# Series-resistance compression of a weight in a NAND string

A NAND string holds an analogue weight as the conductance $G$ of one selected cell. The current that reads this weight also flows through every other element of the string, whose resistances add up to $R_s$. At small string bias the bit line therefore sees an effective weight $G_e$, and a small change $dR_s$ of the background shifts it:

$$G_e=\frac{G}{1+GR_s},\qquad \frac{dG_e}{G_e}=-G_e\,dR_s .$$

Both statements are derived below. At each line marked **Predict**, cover the text that follows, write down your answer, and then read on.

## 1. Premises and conventions

The string is a chain of $n$ elements: cells, select transistors and contacts. The source line is at potential $0$ and the bit line at $V>0$. The nodes between the elements have potentials $u_k$, with $u_0=0$ and $u_n=V$. Current counts as positive when it flows from the bit line to the source line.

1. **Steady state without leakage.** The same current $I$ flows through every element.
2. **Smooth elements.** With all gate voltages fixed, element $k$ obeys $I=f_k(u_{k-1},u_k)$, where $f_k(u,v)$ is twice continuously differentiable around $u=v=0$.
3. **Current runs downhill.** For the potentials that occur in the string, $f_k(u,v)$ has the sign of $v-u$, and $f_k(u,u)=0$.
4. **Conducting elements.** The derivative $g_k=\partial f_k/\partial v$ at $u=v=0$ is positive.
5. **Separate background.** A change of the background pattern alters the other elements and leaves the selected cell's own conductance $G$ unchanged.

The effective weight is defined as the small-bias limit

$$G_e=\lim_{V\to0}\frac{I}{V}.$$

A transistor channel with the following law meets premises 2 to 4:

$$f(u,v)=\frac{\beta}{2}\left[(P-u)^2-(P-v)^2\right]=\beta\,(v-u)\left(P-\frac{u+v}{2}\right).$$

Here $\beta>0$ is the gain factor, $P>0$ is the gate voltage minus the threshold voltage, and $u$ and $v$ lie below $P$. The last bracket is then positive, so $f$ has the sign of $v-u$. Its derivative with respect to $v$ at the origin is $\beta P$.

## 2. One element at small bias

An element in the middle of the string has neither terminal at the source-line potential. Its current depends on two potentials, $u$ and $v$.

**Predict:** to first order, does the current depend on $u$ and $v$ separately, or on their difference alone?

Expand $f_k$ about the origin. There is no constant term, because $f_k(0,0)=0$:

$$f_k(u,v)=a_k u+g_k v+O(u^2+v^2).$$

Now set $v=u$. Premise 3 makes the left side zero, so

$$0=(a_k+g_k)\,u+O(u^2).$$

Divide by $u$ and let $u\to0$. This gives $a_k=-g_k$, and therefore

$$f_k(u,v)=g_k\,(v-u)+O(u^2+v^2).$$

To first order the difference alone matters. Each element acts as a resistor of resistance $1/g_k$, wherever it sits in the string.

The remainder must also be small at every node. The common current $I$ has one sign, so by premise 3 all the steps $u_k-u_{k-1}$ have that same sign. They add up to $V>0$, so none of them is negative. Every node potential thus lies between $0$ and $V$, and each remainder is $O(V^2)$.

## 3. The whole string

**Predict:** which quantity should be summed over the elements, the conductances $g_k$ or their reciprocals?

The current is common and the voltage steps add. So solve each element's law for its voltage step:

$$\frac{I}{g_k}=u_k-u_{k-1}+O(V^2).$$

Sum over $k=1,\dots,n$. The intermediate potentials cancel in pairs and leave $u_n-u_0=V$:

$$I\sum_{k=1}^{n}\frac1{g_k}=V+O(V^2).$$

Divide by $V$ and by the sum, then let $V\to0$ at fixed $n$:

$$G_e=\frac{1}{\sum_k 1/g_k}.$$

Let the selected cell be element $s$. Write $G=g_s$ for its conductance and collect the rest in

$$R_s=\sum_{k\ne s}\frac1{g_k}.$$

The sum then splits into $1/G+R_s$, so

$$\frac1{G_e}=\frac1G+R_s .$$

Multiplying numerator and denominator of $G_e=1/(1/G+R_s)$ by $G$ gives the first result:

$$\boxed{G_e=\frac{G}{1+GR_s}}$$

## 4. Why this is a compression

**Predict:** if $G$ is doubled at fixed $R_s$, does $G_e$ double, more than double, or less than double?

Differentiate with the quotient rule:

$$\frac{dG_e}{dG}=\frac{(1+GR_s)-GR_s}{(1+GR_s)^2}=\frac1{(1+GR_s)^2}.$$

The slope is positive, so the order of the weights is kept. It falls as $G$ grows, so equal steps in $G$ give ever smaller steps in $G_e$. For large $G$ the effective weight tends to the ceiling

$$\lim_{G\to\infty}G_e=\frac1{R_s}.$$

Now compare two weights $G_a<G_b$, each read with the same $R_s$:

$$\frac{G_{e,b}}{G_{e,a}}=\frac{G_b}{G_a}\cdot\frac{1+G_aR_s}{1+G_bR_s}.$$

The second factor is below 1, so the ratio of the effective weights is smaller than the ratio of the cell conductances. With $G_b=2G_a$ the effective weight less than doubles.

## 5. A small change of the background

Suppose the data in the pass cells change, so that $R_s$ becomes $R_s+dR_s$. By premise 5, $G$ stays the same.

**Predict:** the relative change of the weight has the form $-(\text{a conductance})\times dR_s$. Is that conductance $G$ or $G_e$?

The reciprocal form gives the answer directly. Take the differential of $1/G_e=1/G+R_s$ at constant $G$:

$$-\frac{dG_e}{G_e^2}=dR_s .$$

Multiply by $-G_e$:

$$\boxed{\frac{dG_e}{G_e}=-G_e\,dR_s}$$

The conductance is $G_e$. The minus sign says that a more resistive background lowers the weight.

The reason for $G_e$ becomes visible when the result is written as

$$\frac{dG_e}{G_e}=-\frac{dR_s}{1/G+R_s}.$$

The change $dR_s$ is compared with the total resistance of the string. Using $G$ instead would compare it with the selected cell's resistance alone, and would overstate the relative change by the factor $1+GR_s$.

## 6. How small is small?

**Predict:** for a finite increase $\Delta R_s>0$, does the differential formula overstate or understate the loss of weight?

Let $G_e'$ be the effective weight after the change. The reciprocal form holds before and after, so

$$\frac1{G_e'}=\frac1{G_e}+\Delta R_s .$$

Define the dimensionless number $x=G_e\,\Delta R_s$. Multiplying by $G_e$ gives $G_e/G_e'=1+x$, and hence

$$\frac{G_e'-G_e}{G_e}=\frac1{1+x}-1=-\frac{x}{1+x}.$$

The differential formula gives $-x$. Its ratio to the finite result is

$$\frac{-x}{-x/(1+x)}=1+x .$$

For $\Delta R_s>0$ it overstates the loss, and the relative error of the estimate is $x$ itself. The condition for a "small" background change is therefore $|G_e\,\Delta R_s|\ll1$.

## 7. Which weights are disturbed most?

**Predict:** the same $dR_s$ acts on a weak weight and on a strong weight. Which one suffers the larger relative change?

The relative change is proportional to $G_e$, and section 4 showed that $G_e$ rises with $G$. The strong weight suffers more. The two limiting forms are

$$\frac{dG_e}{G_e}\simeq-G\,dR_s\quad(GR_s\ll1),\qquad \frac{dG_e}{G_e}\simeq-\frac{dR_s}{R_s}\quad(GR_s\gg1).$$

In the first case the selected cell dominates the string resistance. In the second the background dominates it.

Can the compression be programmed away? Let $G_t$ be the effective weight that is wanted with a known background $R_s$. Setting $G_e=G_t$ in $1/G=1/G_e-R_s$ gives

$$G=\frac{G_t}{1-G_tR_s},\qquad G_t<\frac1{R_s}.$$

This choice restores the target for that background.

**Predict:** does it also remove the sensitivity to a later change of the pattern?

It does not. After the correction $G_e=G_t$, so a later change produces $dG_e/G_e=-G_t\,dR_s$. For a given $dR_s$, the target weight sets the relative change.

## 8. From a stored pattern to a resistance change

The numerical illustration needs a link between stored data and $R_s$. Take $M$ pass cells with two possible states: resistance $r_E$ when erased and $r_P$ when programmed. Let $m$ of them be programmed, and let $R_0$ be the resistance of the select transistors and contacts. Then

$$R_s=R_0+(M-m)\,r_E+m\,r_P .$$

If the number of programmed cells changes by $\Delta m$, subtracting the two sums gives

$$\Delta R_s=\Delta m\,(r_P-r_E).$$

For the channel law of section 1, a pass cell has the resistance $r=1/(\beta P)$. Programming that raises the threshold voltage at a fixed pass voltage lowers $P$ and so raises $r$. Hence $r_P>r_E$ as long as $P$ stays positive.

**Predict:** does it matter whether the newly programmed cells lie on the bit-line side or on the source-line side of the selected cell?

In the small-bias limit it does not. $R_s$ is a sum, and exchanging the positions of its terms leaves it unchanged.

## 9. Numerical illustration: a weight of 1 µS

Consider a model string whose selected cell has its own conductance $G=$ 1 µS. The string parameters are assumed:

| Assumed quantity | Value |
|---|---|
| Pass cells, $M$ | 63 |
| Erased pass cell, $r_E$ | 4 kΩ |
| Programmed pass cell, $r_P$ | 5 kΩ |
| Select transistors and contacts, $R_0$ | 20 kΩ |

At first 31 pass cells are programmed. Then the background is rewritten so that 41 are programmed, while the selected cell keeps its conductance.

**Predict:** before calculating, decide whether the relative loss of weight is larger or smaller than $G\,\Delta R_s$.

**Step 1: series resistance.** The first pattern gives $R_s=$ 303 kΩ, so $GR_s=$ 0.303.

**Step 2: compressed weight.** The effective weight is $G_e=G/(1+GR_s)=$ 0.767 µS. The string delivers 76.7 % of the cell's own conductance.

The effective weight follows the line $G_e=G$ at small $G$ and levels off below the ceiling $1/R_s=$ 3.30 µS at large $G$. The plot shows $G_e$ against the cell conductance $G$, with the series resistance of the first pattern held at $R_s=$ 303 kΩ. Where the line meets the ceiling, at $G=1/R_s$, the effective weight is half the cell's conductance.

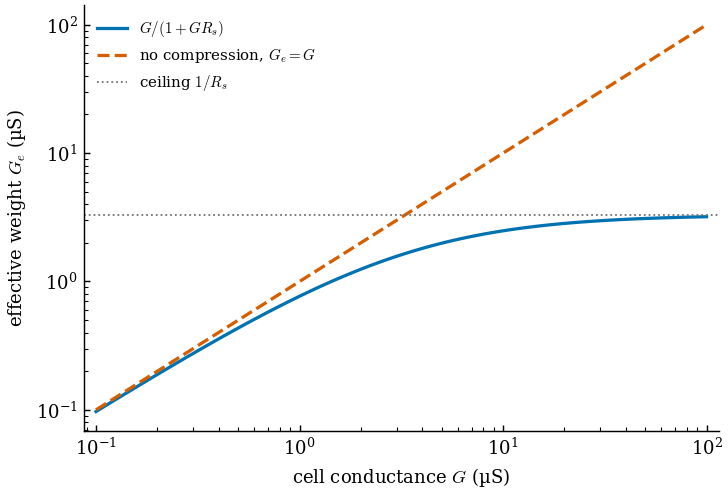

**Step 3: background change.** With $\Delta m=$ 10, the resistance change is $\Delta R_s=\Delta m\,(r_P-r_E)=$ 10 kΩ.

**Step 4: relative change of the weight.** The differential formula gives $\Delta G_e/G_e\approx-G_e\,\Delta R_s=$ −0.767 %.

**Step 5: check of smallness.** Here $x=G_e\,\Delta R_s=$ 0.00767, which is below 1/100. The finite formula gives $-x/(1+x)=$ −0.762 %. The differential formula overstates the loss by less than one part in a hundred, in line with section 6.

**Step 6: the prediction.** Using $G$ in place of $G_e$ would have given −1 %, which is larger in magnitude than the differential result by the factor $1+GR_s=$ 1.30. The loss is smaller than $G\,\Delta R_s$, because the resistance change is measured against the whole string.

In this model string, the 1 µS cell thus acts as a weight of 0.7675 µS with the first pattern and 0.7616 µS with the second.